# Reading a gap closure from two competing couplings

This model chain of period $a$ has a local potential $-2U\cos(2\pi x/a)$ and one even Gaussian projector per cell, of width $s$ and strength $D$, centred in the local well. At $k=\pi/a$, two plane waves combine into an even and an odd state. The local well lowers the even state relative to the odd one by $2U$. The projector has no overlap with the odd state and shifts only the even one, by $2W$. Hence

$$E_{\rm even}-E_{\rm odd}=2(W-U).$$

**1. Read distances in (a).** Measure vertically from the dashed line to a $W$ curve. The doubled distance estimates the gap; its sign gives the level order. Try this where the salmon curve comes closest to the dashed line, then check the result against (b).

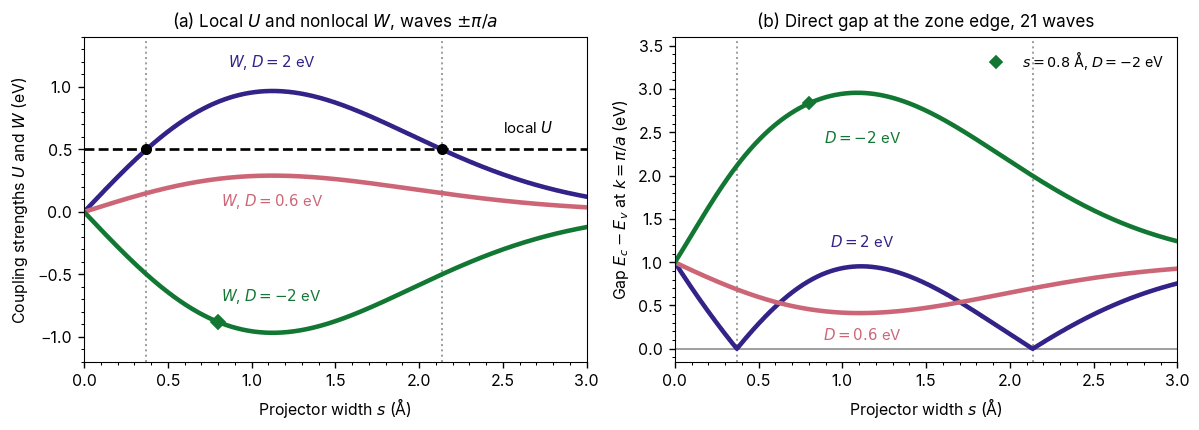

**2. Follow the black dots down to zero.** The dotted lines carry the two-wave crossings $W=U$ into (b), where the gap comes from 21 waves. The dark blue curve still closes there, to within reading accuracy. Inversion symmetry forbids mixing between even and odd states, so the extra waves can move a crossing slightly but need not open it. A perturbation that breaks inversion generally would.

**3. Restore the sign in (b).** Each sharp V is a straight passage through zero, folded upwards. Between the two Vs, the odd state is the lower one. Now find the two places where the dark blue and salmon curves intersect: the gaps are equal, but the level orders are opposite. In (a), one $W$ lies as far above the dashed line as the other lies below it, nearly enough.

**4. Find the threshold.** $W$ is proportional to $D$, so shrink the dark blue hump until its top just touches the dashed line. With $W_{\rm peak}$ read from that hump,

$$D_{\rm min}=2\ \text{eV}\times\frac{U}{W_{\rm peak}}\approx1.0\ \text{eV}.$$

At this strength the two closures merge into one, and the levels touch without exchanging order. Below it, as for the salmon curve, no width closes the gap. For negative $D$, both couplings favour the even state, and the gap grows instead.